Appendix A. Orbital gradient and Hellmann–Feynman property of orbital-optimised MP2

A.1 Premises and notation

Orbital-optimised second-order Møller–Plesset theory (OO-MP2) is defined by making one functional stationary in both the double-excitation amplitudes and the orbitals. Its orbital gradient and its first energy derivatives are derived here from four premises.

(i) The nuclei are fixed, and N electrons are described in a finite orthonormal basis of real spin orbitals φ_p. The Hamiltonian, the amplitudes and the orbital rotations are real.

(ii) The reference is a single determinant Φ. The indices i, j, k label its occupied orbitals, a, b, c the virtual orbitals, and p, q, r, s, n orbitals of either kind. All electrons are correlated and all virtual orbitals are included.

(iii) The denominators ε_a + ε_b − ε_i − ε_j, formed from the eigenvalues of the virtual and occupied blocks of the Fock matrix defined below, are different from zero.

(iv) The integrals depend smoothly on the strength λ of a perturbation, and the stationary point of the functional follows a differentiable branch as λ varies.

Each summation index runs over its whole range unless a restriction is written. With creation and annihilation operators â_p† and â_p, the Hamiltonian is

H = E_c + Σ_pq h_pq â_p† â_q + ¼ Σ_pqrs ⟨pq‖rs⟩ â_p† â_q† â_s â_r.   (A1)

The constant E_c is the energy of the nuclei and h is the one-electron matrix. In the repulsion integral ⟨pq|rs⟩ the orbitals p and r belong to the first electron and q and s to the second, and ⟨pq‖rs⟩ = ⟨pq|rs⟩ − ⟨pq|sr⟩. By premise (i),

h_pq = h_qp,   ⟨pq‖rs⟩ = −⟨qp‖rs⟩ = −⟨pq‖sr⟩ = ⟨rs‖pq⟩.   (A2)

Let P be the projector on the occupied orbitals, with P_ij = δ_ij and all other elements zero. The mean field G[X] of a symmetric matrix X and the Fock matrix f are defined by

G[X]_pq = Σ_rs ⟨pr‖qs⟩ X_rs,   f = h + G[P].   (A3)

Both are symmetric by (A2). The Slater–Condon rules give the reference energy

E_ref = ⟨Φ|H|Φ⟩ = E_c + Σ_i h_ii + ½ Σ_ij ⟨ij‖ij⟩.   (A4)

The orbitals are not required to satisfy the Hartree–Fock condition f_ai = 0.

A.2 The Hylleraas functional

The zeroth-order Hamiltonian contains the full occupied and virtual blocks of f, including their off-diagonal elements:

H_0 = Σ_ij f_ij â_i† â_j + Σ_ab f_ab â_a† â_b.   (A5)

The mixed block f_ai belongs to the perturbation H − H_0. The second sum in (A5) annihilates Φ, as do the terms with i ≠ j in the first. Hence H_0 Φ = E_0 Φ with E_0 = Σ_i f_ii, whatever the orbitals.

The first-order function is taken to consist of double excitations,

Ψ_1 = ¼ Σ_ijab t_ij^ab Φ_ij^ab,   Φ_ij^ab = â_a† â_b† â_j â_i Φ,   (A6)

with amplitudes antisymmetric in i, j and in a, b. Single excitations are excluded by definition of the method. The functional is the reference energy plus the second-order Hylleraas functional:

L = E_ref + 2⟨Φ|H − H_0|Ψ_1⟩ + ⟨Ψ_1|H_0 − E_0|Ψ_1⟩.   (A7)

In the linear term H_0 does not contribute, because Φ is its eigenfunction and is orthogonal to Ψ_1. Since ⟨Φ|H|Φ_ij^ab⟩ = ⟨ij‖ab⟩, this term equals ½ Σ_ijab ⟨ij‖ab⟩ t_ij^ab.

For the quadratic term, H_0 is moved through the four operators in (A6) with the commutators [H_0, â_a†] = Σ_c f_ca â_c† and [H_0, â_i] = −Σ_k f_ik â_k. When it reaches Φ it gives E_0, which cancels. Thus (H_0 − E_0)Ψ_1 has the form (A6) with the amplitudes

(Mt)_ij^ab = Σ_c (f_ac t_ij^cb + f_bc t_ij^ac) − Σ_k (f_ik t_kj^ab + f_jk t_ik^ab).   (A8)

The linear map M is symmetric, because it represents H_0 − E_0 among the orthonormal doubly excited determinants. Each determinant occurs four times in (A6), so the quadratic term is ¼ Σ_ijab t_ij^ab (Mt)_ij^ab. By antisymmetry of the amplitudes, the two virtual terms of (A8) contribute equally to this sum, and so do the two occupied terms. The coefficients of f_ij and f_ab are therefore

d_ij = −½ Σ_kab t_ik^ab t_jk^ab,   d_ab = ½ Σ_ijc t_ij^ac t_ij^bc.   (A9)

With d_ai = d_ia = 0 these form a symmetric matrix d, and the functional becomes

L = E_ref + ½ Σ_ijab ⟨ij‖ab⟩ t_ij^ab + Σ_pq f_pq d_pq.   (A10)

A variation of the amplitudes at fixed orbitals gives, by the symmetry of M,

δL = ½ Σ_ijab ρ_ij^ab δt_ij^ab,   ρ_ij^ab = ⟨ij‖ab⟩ + (Mt)_ij^ab.   (A11)

The residual ρ has the same antisymmetry as t, so the derivative with respect to an independent amplitude (i < j, a < b) is 2ρ_ij^ab. Stationarity in the amplitudes therefore means

⟨ij‖ab⟩ + (Mt)_ij^ab = 0.   (A12)

In orbitals that diagonalise the occupied and virtual blocks of f separately, M multiplies t_ij^ab by ε_a + ε_b − ε_i − ε_j. By premise (iii), equation (A12) then has the unique solution t_ij^ab = −⟨ij‖ab⟩/(ε_a + ε_b − ε_i − ε_j). At this solution the quadratic term is minus one half of the linear term, and

L = E_ref − ¼ Σ_ijab ⟨ij‖ab⟩²/(ε_a + ε_b − ε_i − ε_j).   (A13)

For Hartree–Fock orbitals, (A13) is the ordinary MP2 energy.

A.3 The functional in terms of density matrices

The orbitals enter (A10) through the integrals, both explicitly and inside f. To display this dependence, insert f = h + G[P] and collect the coefficients of the one-electron and two-electron integrals. Define

γ = P + d,   (A14)

Γ_pqrs = P_pr P_qs − P_ps P_qr + d_pr P_qs + P_pr d_qs − d_ps P_qr − P_ps d_qr + Λ_pqrs,   (A15)

where Λ_ijab = Λ_abij = t_ij^ab and all other elements of Λ vanish. Then

L = E_c + Σ_pq h_pq γ_pq + ¼ Σ_pqrs ⟨pq‖rs⟩ Γ_pqrs.   (A16)

To verify (A16), take the parts of Γ in turn. The two products of P with P give ½ Σ_ij ⟨ij‖ij⟩, the repulsion energy in (A4). The four products of d with P contribute equally by (A2), and together give Σ_pq G[P]_pq d_pq, the two-electron part of the last term in (A10). The two blocks of Λ each give ¼ Σ_ijab ⟨ij‖ab⟩ t_ij^ab, and their sum is the linear term. The one-electron parts of E_ref and of the last term in (A10) add up to Σ_pq h_pq γ_pq.

The matrix γ is symmetric, and Γ has the index symmetries (A2) of the antisymmetrised integrals. Both are built from the amplitudes and the constant matrix P, so their elements stay fixed when the orbitals are varied at fixed amplitudes. The traces of the two blocks in (A9) cancel, which gives tr γ = N.

The matrix γ is called the unrelaxed density. Its relation to the wavefunction Ψ = Φ + Ψ_1 follows from the step that led to (A9), which holds for any symmetric blocks in place of those of f. That step gives ⟨Ψ_1|â_p† â_q|Ψ_1⟩ = d_pq + P_pq ⟨Ψ_1|Ψ_1⟩ within the two blocks. In the mixed blocks both sides vanish, since the operator changes the excitation level by one. A one-electron operator does not connect Φ with Ψ_1, and hence

⟨Ψ|â_p† â_q|Ψ⟩/⟨Ψ|Ψ⟩ = P_pq + d_pq/(1 + ⟨Ψ_1|Ψ_1⟩).   (A17)

Thus γ is the density matrix of Ψ through second order in the amplitudes.

A.4 The orbital gradient

Consider a small linear change of the orbitals, φ_p → φ_p + Σ_n φ_n K_np, with a real matrix K of no particular symmetry. To first order each index of an integral is transformed in turn:

δh_pq = Σ_n (K_np h_nq + K_nq h_pn),
δ⟨pq‖rs⟩ = Σ_n (K_np ⟨nq‖rs⟩ + K_nq ⟨pn‖rs⟩ + K_nr ⟨pq‖ns⟩ + K_ns ⟨pq‖rn⟩).   (A18)

Insert these changes in (A16) at fixed amplitudes. The two one-electron terms are equal because h and γ are symmetric. The four two-electron terms are equal because the symmetries (A2), shared by Γ, bring the transformed index into the first position. The factor 4 cancels the factor ¼, leaving

δL = 2 Σ_npq K_np h_nq γ_qp + Σ_npqrs K_np ⟨nq‖rs⟩ Γ_pqrs.

After the indices are renamed, this reads

δL = 2 Σ_pq K_pq F_pq,   (A19)

with the generalised Fock matrix

F_pq = Σ_r h_pr γ_rq + ½ Σ_rsn ⟨pr‖sn⟩ Γ_qrsn.   (A20)

In this convention the first index of F stands on the integrals and the second on the densities.

Orthonormality is preserved by the rotation φ_p → Σ_q φ_q [exp(κ)]_qp with κ_pq = −κ_qp, since the transpose of exp(κ) is exp(−κ), its inverse. The independent parameters are the κ_pq with p > q, the virtual orbitals being numbered after the occupied ones. The current orbitals serve as the origin, so the gradient is taken at κ = 0, where exp(κ) = 1 + κ + O(κ²). Setting K = κ in (A19) and combining the terms pq and qp gives

∂L/∂κ_pq = 2(F_pq − F_qp).   (A21)

The orbital gradient is therefore fixed by the antisymmetric part of F.

A.5 The stationarity conditions

The blocks of F follow on inserting (A14) and (A15) in (A20). The products of P with P contribute the matrix G[P]P. The four products of d with P contribute G[P]d + G[d]P. Adding hγ and using (A3) gives

F = fγ + G[d]P + Y,   (A22)

where the contribution of Λ is

Y_pi = ½ Σ_jbc ⟨pj‖bc⟩ t_ij^bc,   Y_pa = ½ Σ_jkb ⟨pb‖jk⟩ t_jk^ab.   (A23)

Since γ has no mixed block and G[d]P has no virtual columns, the mixed blocks of F are

F_ai = f_ai + Σ_j f_aj d_ji + Σ_jk ⟨aj‖ik⟩ d_jk + Σ_bc ⟨ab‖ic⟩ d_bc + ½ Σ_jbc ⟨aj‖bc⟩ t_ij^bc,   (A24)

F_ia = Σ_b f_ib d_ba + ½ Σ_jkb ⟨ib‖jk⟩ t_jk^ab.   (A25)

Rotations within the occupied space or within the virtual space impose no further condition. To see this, apply such a rotation to the orbitals, and apply the same orthogonal matrices to the corresponding indices of the amplitudes. The matrix P is unchanged, while f, d and the integrals transform as tensors. Every sum in (A4) and (A10) is a complete contraction over occupied or virtual indices, so L is unchanged. This step uses the full blocks f_ij and f_ab in (A5), which make Σ_pq f_pq d_pq a complete contraction. It also uses premise (ii), by which the sums cover both spaces entirely.

To first order, by (A11) and (A21), the invariance states that

2 Σ_(p>q) κ_pq (F_pq − F_qp) + ½ Σ_ijab ρ_ij^ab δt_ij^ab = 0,

where δt is the change of the amplitudes that accompanies the rotation. The second sum vanishes when (A12) holds. As κ_ij and κ_ab are arbitrary, it follows that F_ij = F_ji and F_ab = F_ba.

The remaining parameters are the κ_ai, and their stationarity condition is

F_ai − F_ia = 0.   (A26)

Equations (A12) and (A26), solved together, are the OO-MP2 equations, and the value of L at their solution is the OO-MP2 energy E. At this solution the whole matrix F is symmetric. If the amplitudes are set to zero, (A24) and (A25) reduce to F_ai = f_ai and F_ia = 0, so that (A26) becomes the Hartree–Fock condition. With nonzero amplitudes, (A26) balances f_ai against the correlation terms of (A24) and (A25).

A.6 First derivatives of the energy

Let the OO-MP2 equations be solved at λ = 0, and allow the underlying basis functions to depend on λ. Holding the expansion coefficients of the orbitals fixed produces functions with an overlap matrix S(λ), where S(0) = 1. A prime will denote the derivative at λ = 0 with these coefficients fixed.

Orthonormal orbitals at neighbouring λ are obtained by transforming these functions first with S^(−1/2) and then with exp(κ). It suffices to keep the parameters κ_ai. Any rotation near the identity is the product of such a rotation and one within the two spaces, and the latter is absorbed in the amplitudes as in Section A.5.

The functional is now a function L(λ, t, κ), and E(λ) is its value at the stationary point t(λ), κ(λ). By the implicit function theorem, a nonsingular Hessian with respect to the independent amplitudes and the κ_ai is sufficient for the differentiable branch of premise (iv). The chain rule, with (A11) and (A21), gives at λ = 0

dE/dλ = ∂L/∂λ + ½ Σ_ijab ρ_ij^ab dt_ij^ab/dλ + 2 Σ_ai (F_ai − F_ia) dκ_ai/dλ.   (A27)

The first sum vanishes by (A12) and the second by (A26). Neither the response of the amplitudes nor that of the orbitals is needed.

The partial derivative has two sources. One is the change of the integrals at fixed coefficients, which enters (A16) linearly. The other is the orthonormalisation, S^(−1/2) = 1 − ½λS′ + O(λ²). This is a linear change of the orbitals with K = −½λS′, and by (A19) it adds −λ Σ_pq S′_pq F_pq to L. Therefore

dE/dλ = E_c′ + Σ_pq h′_pq γ_pq + ¼ Σ_pqrs ⟨pq‖rs⟩′ Γ_pqrs − Σ_pq S′_pq F_pq.   (A28)

The derivative follows from differentiated integrals and from the matrices γ, Γ and F of the unperturbed solution. The symmetric matrix F takes the part of the energy-weighted density.

For a basis independent of λ, the overlap term is absent. If the perturbation is a real one-electron operator, h → h + λo, the two-electron term is absent too, and

dE/dλ = Σ_pq o_pq γ_pq.   (A29)

This is the Hellmann–Feynman property of OO-MP2. The relaxed density γ^rel is defined as the symmetric matrix for which dE/dλ = Σ_pq o_pq γ^rel_pq for every symmetric o. Because o is arbitrary, (A29) implies γ^rel = γ: the relaxed and unrelaxed densities are equal.

For the dipole moment, let a uniform electric field ℰ act along the x axis, with a basis independent of the field. Let e > 0 be the elementary charge and μ_c the dipole moment of the nuclei. The field adds eℰx to the one-electron operator and −ℰμ_c to E_c, so that

μ = −dE/dℰ = μ_c − e Σ_pq x_pq γ_pq.   (A30)

Since tr γ = N, a shift of the origin changes the two terms by opposite amounts for a neutral molecule, and μ is independent of the origin.

A.7 The Z-vector and its disappearance

Equation (A27) also applies when the amplitudes satisfy (A12) but the orbitals are fixed by f_ai = 0, as in ordinary MP2. The last sum then remains, with the coefficients w_ai = 2(F_ai − F_ia). For the perturbation λo in a fixed basis, the orbital response follows from requiring that f_ai stay zero.

A rotation changes f_ai in two ways. The transformation of its two indices gives Σ_b f_ab κ_bi − Σ_j κ_aj f_ji. The occupied projector, expressed in the unrotated orbitals, changes by δP_bj = δP_jb = κ_bj, which adds G[δP]_ai. Together these give δf_ai = Σ_bj A_ai,bj κ_bj, with

A_ai,bj = δ_ij f_ab − δ_ab f_ij + ⟨ab‖ij⟩ + ⟨aj‖ib⟩.   (A31)

This matrix is symmetric by (A2) and is assumed to be nonsingular. The perturbation adds λo_ai to f_ai, so the response obeys Σ_bj A_ai,bj dκ_bj/dλ = −o_ai. Define the Z-vector z as the solution of

Σ_bj A_ai,bj z_bj = −w_ai.   (A32)

The symmetry of A then gives Σ_ai w_ai dκ_ai/dλ = Σ_ai z_ai o_ai. This sum is shared equally between the two mixed blocks of the symmetric relaxed density. For ordinary MP2, therefore,

γ^rel_ij = γ_ij,   γ^rel_ab = γ_ab,   γ^rel_ai = γ^rel_ia = ½ z_ai.   (A33)

The two densities differ by a term whose source in (A32) is the orbital gradient of L. In OO-MP2 that gradient vanishes by (A26), so the sum that z was introduced to evaluate is zero and no Z-vector equation arises.

A.8 Illustration: dipole moment of a model of CO

The four π electrons of CO are represented by a two-centre model. All its parameters are assumed, and the results are those of the model. The carbon atom lies at x = −R/2 and the oxygen atom at x = +R/2, with an assumed R = 0.11 nm. The nuclei and the remaining electrons form rigid cores of assumed charges +e and +3e, respectively. The model is thus neutral, μ_c = eR, and a positive μ means the polarity C⁻O⁺.

Two directions perpendicular to the axis and two spin states define four equivalent channels. Each holds one electron and has two orthonormal functions, χ_C and χ_O. Let σ be diagonal, with the value −1 on χ_C and +1 on χ_O, and let τ interchange the two functions of a channel. The position operator is taken as x = (R/2)σ and the one-electron operator as h = −Δσ − βτ, with assumed values Δ = 6.5 eV and β = 3 eV. At zero field E_c is set to zero.

Differential overlap is set to zero. Two electrons repel with an assumed energy g_on = 15 eV on the same atom and g_off = 9 eV on different atoms. With v = (g_on + g_off)/2 and u = (g_on − g_off)/2, the integrals are ⟨pq|rs⟩ = v δ_pr δ_qs + u σ_pr σ_qs. Equation (A3) becomes

G[X] = v[(tr X)1 − X] + u[σ tr(σX) − σXσ],   (A34)

where the traces run over all eight spin orbitals.

In each channel take φ_i = sin θ χ_C + cos θ χ_O and φ_a = cos θ χ_C − sin θ χ_O. Since dφ_i/dθ = φ_a and dφ_a/dθ = −φ_i, a change of θ is the rotation κ_ai applied to all four channels. With ξ = cos 2θ and η = sin 2θ, the matrix elements are σ_ii = −σ_aa = ξ, σ_ai = −η, τ_ii = −τ_aa = η and τ_ai = ξ. Equation (A34) gives the mixed Fock element and the gap ω = f_aa − f_ii:

f_ai = Δη − βξ − 3uξη,   ω = 2(Δξ + βη) + v − u − 6uξ².   (A35)

The integral ⟨ij‖ab⟩ equals uη² when i → a lies in one channel and j → b in another. Apart from the partners of these integrals under antisymmetry, all others of this type vanish. By (A12), the six pairs of channels share one amplitude t. Each channel belongs to three pairs, so (A9) gives d_aa = −d_ii = 3t², and (A10) becomes

L = −4(Δξ + βη) + 6(v + uξ²) + 12uη²t + 12ωt².   (A36)

The integrals and amplitudes conserve the electron number of each channel, so F has no elements between channels. Within a channel G[d]_ai = 18uξηt² and Y_ai = −Y_ia = 3uξηt. Equations (A24) and (A25) then read F_ai = f_ai(1 − 3t²) + 18uξηt² + 3uξηt and F_ia = 3t²f_ai − 3uξηt. The OO-MP2 equations are

t = −uη²/(2ω),   F_ai − F_ia = f_ai(1 − 6t²) + 6uξηt(1 + 3t) = 0.   (A37)

Direct differentiation of (A36) gives ∂L/∂θ = 8(F_ai − F_ia), which is (A21) summed over four channels. Since tr(σγ) = 4ξ(1 − 6t²), the dipole moment (A30) is

μ = eR[1 − 2ξ(1 − 6t²)].   (A38)

For ordinary MP2, θ solves f_ai = 0. The field and the gradient are the same in all channels, so (A32) reduces to one equation with the coefficient ∂f_ai/∂θ. Its solution and the dipole moment of the relaxed density (A33) are

z = −12uξηt(1 + 3t)/[2(Δξ + βη) − 6u(ξ² − η²)],
μ_rel = eR[1 − 2ξ(1 − 6t²) + 2zη].   (A39)

The Hartree–Fock condition gives θ = 0.5122 rad, and the MP2 amplitude there is t = −0.06835. The orbital gradient is w_ai = −0.868 eV, and z = 0.0431. Solving (A37) instead gives θ = 0.5333 rad and t = −0.07041, with f_ai = 0.436 eV and ω = 16.33 eV. The Hessian of (A36) in θ and t has the determinant 6.62 × 10⁴ eV² at this point, so the solution continues differentiably to nonzero field. Relative to the Hartree–Fock energy, the MP2 energy is -0.898 eV and the OO-MP2 energy is -0.935 eV.

The dipole moments can also be obtained from the energies, without any density matrix. The field replaces Δ by Δ − eℰR/2 and adds −eRℰ to L. Solving each method anew at ±ℰ, with ℰ = 0.05 V/nm, gives the central difference −[E(ℰ) − E(−ℰ)]/(2ℰ). The two routes yield the following values, in debye.

Hartree–Fock, (A38) with t = 0: density -0.2065, energy difference -0.2065.
MP2, unrelaxed density (A38): density -0.0526, energy difference 0.3362.
MP2, relaxed density (A39): density 0.3362, energy difference 0.3362.
OO-MP2, density (A38): density 0.3311, energy difference 0.3311.

In this model the unrelaxed MP2 density gives a dipole moment of the opposite sign to −dE/dℰ calculated from the MP2 energy, and the Z-vector term of 0.3888 debye restores the agreement. With optimised orbitals, the unrelaxed density γ = P + d itself gives μ = −dE/dℰ = 0.3311 debye, as (A29) requires.

The parameter Δ, half the difference between the one-electron energies of the two atoms, is varied in the figure, which shows the four dipole moments with R, β, g_on and g_off held at their assumed values. The OO-MP2 curve, obtained from γ alone, stays close to the relaxed MP2 curve, while the unrelaxed MP2 curve lies below the relaxed one by the Z-vector term throughout. The two MP2 densities give opposite polarities only in the interval between their zero crossings, which contains the assumed Δ = 6.5 eV.

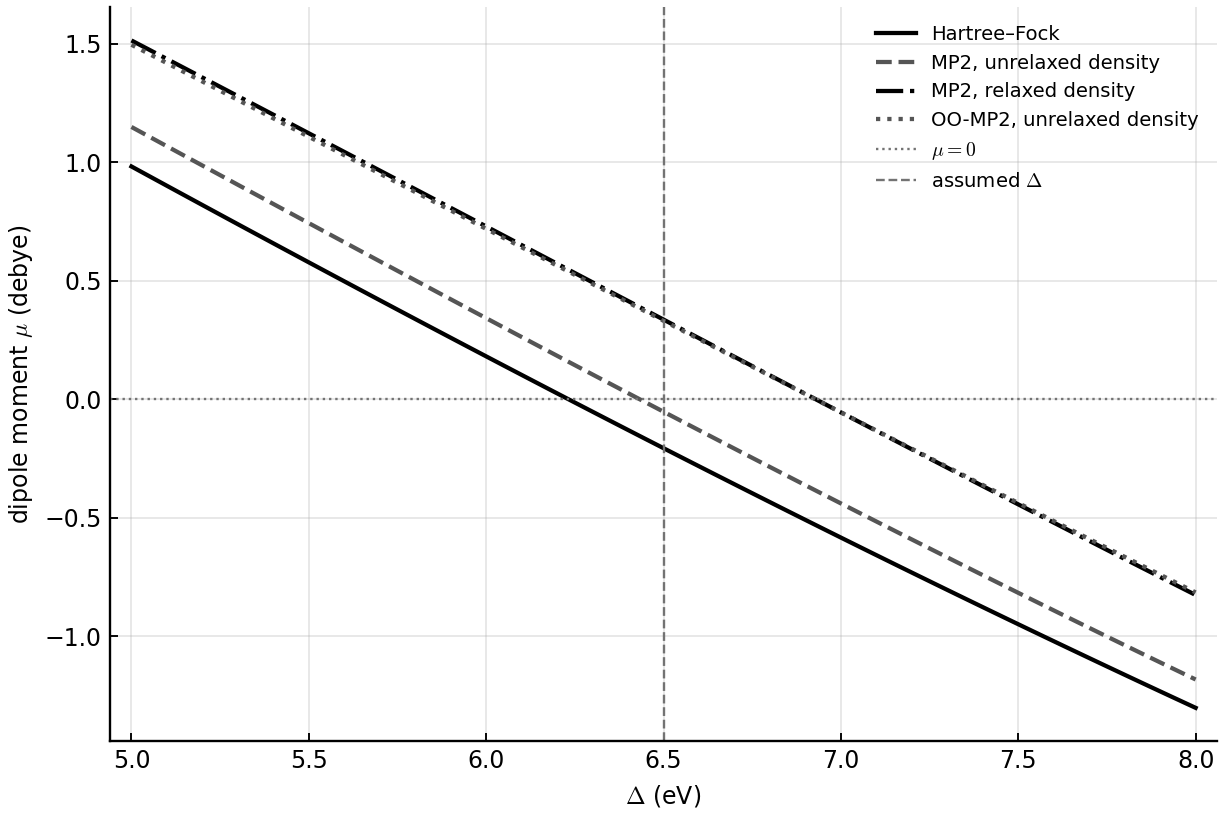

